\section{Optimum BCl$_3$ fraction in chlorine for high-k etching}

Consider a model in which a metal oxide film etches in a BCl$_3$--Cl$_2$ plasma by two steps in sequence: oxygen is removed, then the bared metal is chlorinated and leaves. Let $x$ be the mole fraction of BCl$_3$ in the feed, so that $1-x$ is the fraction of Cl$_2$. If the first step takes a time $A/x$ per unit depth and the second a time $B/(1-x)$, the etch rate is highest at
\begin{equation}
x_*=\frac{\sqrt A}{\sqrt A+\sqrt B},\qquad
R_{\max}=\frac{1}{(\sqrt A+\sqrt B)^2}.
\label{eq:result}
\end{equation}
This page derives the two step times from a surface balance, proves \eqref{eq:result}, and applies it to a model film of hafnium aluminate.

\subsection{Premises and conventions}

The etch rate $R$ is the speed at which the surface recedes, counted positive. Its inverse $T=1/R$ is the time per unit depth. The constants $A$ and $B$ are positive and have the unit of $T$, for example s/nm. The model rests on these premises.

\begin{enumerate}
\item Total flow, pressure, source power, ion flux, ion energy and surface temperature stay fixed while $x$ varies.
\item The surface carries $N_s$ cation sites per unit area. Hafnium and aluminium sites are represented by one average kind of site. The film has a uniform cation density $n_c$ per unit volume.
\item A site is in one of two states: oxidised (O), or stripped of its oxygen (M).
\item An O site becomes an M site with frequency $k_O x$. The species that remove oxygen are thus credited to BCl$_3$, and their supply is proportional to its fraction.
\item An M site is chlorinated with frequency $k_M(1-x)$. The chlorinating species are credited to Cl$_2$. The metal chloride leaves at once and exposes a fresh O site.
\item The constants $k_O$ and $k_M$ are positive and do not depend on $x$. There is no deposition, and no path that skips a step.
\end{enumerate}

\subsection{From the surface balance to the two times}

Let $\theta$ be the fraction of sites in state O, so that $1-\theta$ is the fraction in state M. O sites are lost by oxygen removal and gained when a chloride leaves:
\begin{equation}
\frac{d\theta}{dt}=-k_O x\,\theta+k_M(1-x)(1-\theta).
\label{eq:balance}
\end{equation}
This is a linear equation with constant coefficients. Its solution from the starting value $\theta_0$ is
\begin{equation}
\theta(t)=\theta_s+(\theta_0-\theta_s)\,e^{-[k_O x+k_M(1-x)]t},\qquad
\theta_s=\frac{k_M(1-x)}{k_O x+k_M(1-x)}.
\label{eq:relax}
\end{equation}
The exponent is negative for $0\le x\le 1$, so every starting state tends to $\theta_s$. From here on, $R$ means the rate in this steady state.

In the steady state both steps run at the same frequency per site,
\begin{equation}
j=k_O x\,\theta_s=\frac{k_O x\;k_M(1-x)}{k_O x+k_M(1-x)}.
\label{eq:current}
\end{equation}
For $0<x<1$ the inverse of this expression is a sum:
\begin{equation}
\frac1j=\frac{1}{k_O x}+\frac{1}{k_M(1-x)}.
\label{eq:sumtimes}
\end{equation}
The two terms are the mean times that a site spends in state O and in state M during one cycle. Times add because the steps follow one another on the same site.

Each cycle removes one cation, so $N_s j$ cations leave per unit area and unit time. Division by $n_c$ gives the volume removed per unit area and time, which is the etch rate:
\begin{equation}
R=d\,j,\qquad d=\frac{N_s}{n_c}.
\label{eq:depth}
\end{equation}
The length $d$ is the depth removed when every site completes one cycle. Combining \eqref{eq:sumtimes} and \eqref{eq:depth} gives
\begin{equation}
T(x)=\frac1R=\frac{A}{x}+\frac{B}{1-x},\qquad
A=\frac{1}{d\,k_O},\quad B=\frac{1}{d\,k_M}.
\label{eq:T}
\end{equation}
Thus $A$ is the oxygen removal time per unit depth extrapolated to $x=1$, and $B$ is the chlorination time per unit depth extrapolated to $x=0$. Written as a rate,
\begin{equation}
R(x)=\frac{x(1-x)}{A(1-x)+Bx}.
\label{eq:R}
\end{equation}
This form also covers the end points. It gives $R=0$ at $x=0$, where no oxygen is removed, and at $x=1$, where no metal is chlorinated. The maximum therefore lies between them.

\subsection{Finding the optimum}

Maximising $R$ is the same as minimising $T$, since $T$ is positive for $0<x<1$. The derivative is
\begin{equation}
\frac{dT}{dx}=-\frac{A}{x^2}+\frac{B}{(1-x)^2}.
\label{eq:deriv}
\end{equation}
Setting it to zero gives $A(1-x)^2=Bx^2$. Both $x$ and $1-x$ are positive, so the positive square root applies on both sides:
\begin{equation}
\sqrt A\,(1-x)=\sqrt B\,x
\quad\Longrightarrow\quad
x_*=\frac{\sqrt A}{\sqrt A+\sqrt B}.
\label{eq:xstar}
\end{equation}
It follows that $1-x_*=\sqrt B/(\sqrt A+\sqrt B)$. The two step times at this composition are
\begin{equation}
\frac{A}{x_*}=\sqrt A\,(\sqrt A+\sqrt B),\qquad
\frac{B}{1-x_*}=\sqrt B\,(\sqrt A+\sqrt B).
\label{eq:split}
\end{equation}
Their sum is $T(x_*)=(\sqrt A+\sqrt B)^2$, and its inverse is the $R_{\max}$ of \eqref{eq:result}.

\subsection{Proof that this is the highest rate}

A stationary point could be a minimum or a maximum of $T$. The question is settled for the whole interval by completing a square. Multiply $T$ by $x(1-x)$ and use $x+(1-x)=1$:
\begin{align}
x(1-x)\,T&=A(1-x)+Bx\nonumber\\
&=[A(1-x)+Bx]\,[x+(1-x)]\nonumber\\
&=(A+B)\,x(1-x)+A(1-x)^2+Bx^2\nonumber\\
&=(\sqrt A+\sqrt B)^2\,x(1-x)+\left[\sqrt A\,(1-x)-\sqrt B\,x\right]^2.
\label{eq:square}
\end{align}
The last line adds $2\sqrt{AB}\,x(1-x)$ in the first term and subtracts it in the second. The bracket equals $\sqrt A-(\sqrt A+\sqrt B)x=(\sqrt A+\sqrt B)(x_*-x)$. Division by $x(1-x)$ gives
\begin{equation}
T(x)=(\sqrt A+\sqrt B)^2\left[1+\frac{(x-x_*)^2}{x(1-x)}\right].
\label{eq:Tsquare}
\end{equation}
The second term in the bracket is positive for every $x\ne x_*$ between 0 and 1, and zero at $x_*$. So $T$ has its single minimum at $x_*$, and $R$ its single maximum. This proves \eqref{eq:result}.

\subsection{What the optimum means}

\textbf{The slower step gets the larger share of the gas.} By \eqref{eq:xstar}, $x_*/(1-x_*)=\sqrt{A/B}$. The optimum is richer in BCl$_3$ than in Cl$_2$ when $A>B$, and poorer when $A<B$. A change of plasma conditions that multiplies $k_O$ and $k_M$ by the same factor leaves $x_*$ unchanged and multiplies $R_{\max}$ by that factor.

\textbf{The surface mirrors the gas.} The fraction $\theta_s$ is the share of the cycle spent in state O. At the optimum, \eqref{eq:split} makes this share $\sqrt A/(\sqrt A+\sqrt B)$, so $\theta_s=x_*$.

\textbf{Equal step times are a different condition.} Setting $A/x=B/(1-x)$ gives
\begin{equation}
x_e=\frac{A}{A+B},\qquad R(x_e)=\frac{1}{2(A+B)}.
\label{eq:equal}
\end{equation}
Since $2(A+B)-(\sqrt A+\sqrt B)^2=(\sqrt A-\sqrt B)^2$, this rate is below $R_{\max}$ unless $A=B$. What is balanced at the optimum is the marginal gain: by \eqref{eq:deriv}, a small shift in $x$ shortens one step by as much as it lengthens the other.

\subsection{Width of the optimum}

From \eqref{eq:Tsquare}, the rate relative to its peak depends on $x$ and $x_*$ alone:
\begin{equation}
\frac{R(x)}{R_{\max}}=\left[1+\frac{(x-x_*)^2}{x(1-x)}\right]^{-1}.
\label{eq:norm}
\end{equation}
To keep at least a share $r$ of the peak rate, with $0<r<1$, the composition must satisfy $(x-x_*)^2\le\eta\,x(1-x)$, where $\eta=1/r-1$. Equality is the quadratic equation
\begin{equation}
(1+\eta)x^2-(2x_*+\eta)x+x_*^2=0.
\label{eq:quad}
\end{equation}
Its discriminant simplifies to $\eta^2+4\eta x_*(1-x_*)$. With $1+\eta=1/r$, the limits of the window are
\begin{equation}
x_\pm=\frac r2\left[2x_*+\eta\pm\sqrt{\eta^2+4\eta x_*(1-x_*)}\right].
\label{eq:window}
\end{equation}
The left side of \eqref{eq:quad} is positive at $x=0$ and at $x=1$ and negative at $x_*$. One limit therefore lies on each side of the optimum, and both lie between 0 and 1.

\subsection{Obtaining $A$ and $B$ from two etch rates}

Rearranging \eqref{eq:R} gives a straight line in $x$:
\begin{equation}
g(x)\equiv\frac{x(1-x)}{R(x)}=A+(B-A)\,x.
\label{eq:line}
\end{equation}
It takes the value $A$ at $x=0$ and $B$ at $x=1$. Two rates $R_1$ and $R_2$, taken at different fractions $x_1$ and $x_2$ strictly between 0 and 1, give $g_1$ and $g_2$. The line through these points has the end values
\begin{equation}
A=\frac{g_1x_2-g_2x_1}{x_2-x_1},\qquad
B=\frac{g_2(1-x_1)-g_1(1-x_2)}{x_2-x_1}.
\label{eq:AB}
\end{equation}
Both must come out positive for the premises to hold.

\subsection{Numerical illustration: hafnium aluminate}

Take a model hafnium aluminate film that obeys the premises above, with two made-up rate readings: 0.30 nm/s at $x_1=$ 0.20 and 0.27 nm/s at $x_2=$ 0.70. The results below belong to this model film.

The readings give $g_1=$ 0.533 s/nm and $g_2=$ 0.778 s/nm. Equation \eqref{eq:AB} then yields $A=$ 0.436 s/nm and $B=$ 0.924 s/nm. Both are positive, as required. Chlorination has the larger constant, so the optimum lies on the Cl$_2$-rich side. Equation \eqref{eq:result} gives
\begin{equation}
x_*=0.407,\qquad R_{\max}=0.380\ \mathrm{nm/s}.
\end{equation}
At this composition oxygen removal takes 1.07 s/nm and chlorination 1.56 s/nm. Equal step times would instead require $x_e=$ 0.320, where the rate is 0.368 nm/s.

For a share $r=$ 0.90 of the peak rate, \eqref{eq:window} gives a window from $x_-=$ 0.261 to $x_+=$ 0.572. Both readings were taken outside this window, one on each side of the optimum.

The etch rate climbs from zero in pure Cl$_2$ to a single peak at $x_*=$ 0.407, then falls back to zero in pure BCl$_3$. The curve is \eqref{eq:R} with $A=$ 0.436 s/nm and $B=$ 0.924 s/nm held fixed, so it passes through the two readings from which these constants were obtained. It lies above the horizontal line, drawn at 0.90 of the peak rate, only inside the window from $x_-$ to $x_+$.

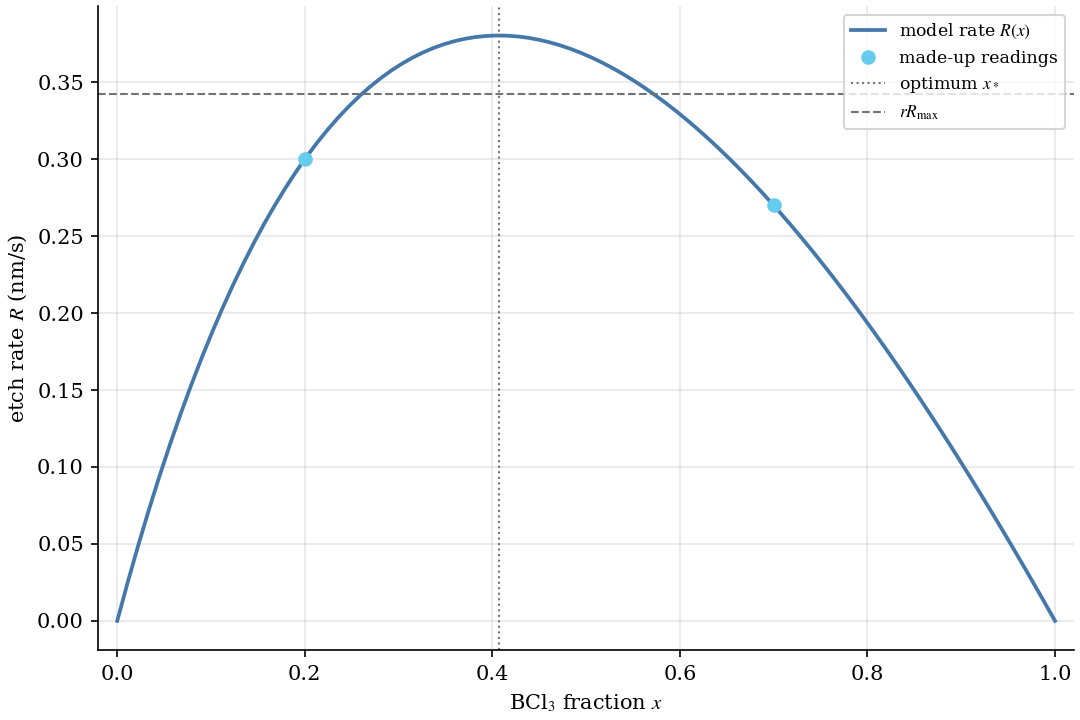

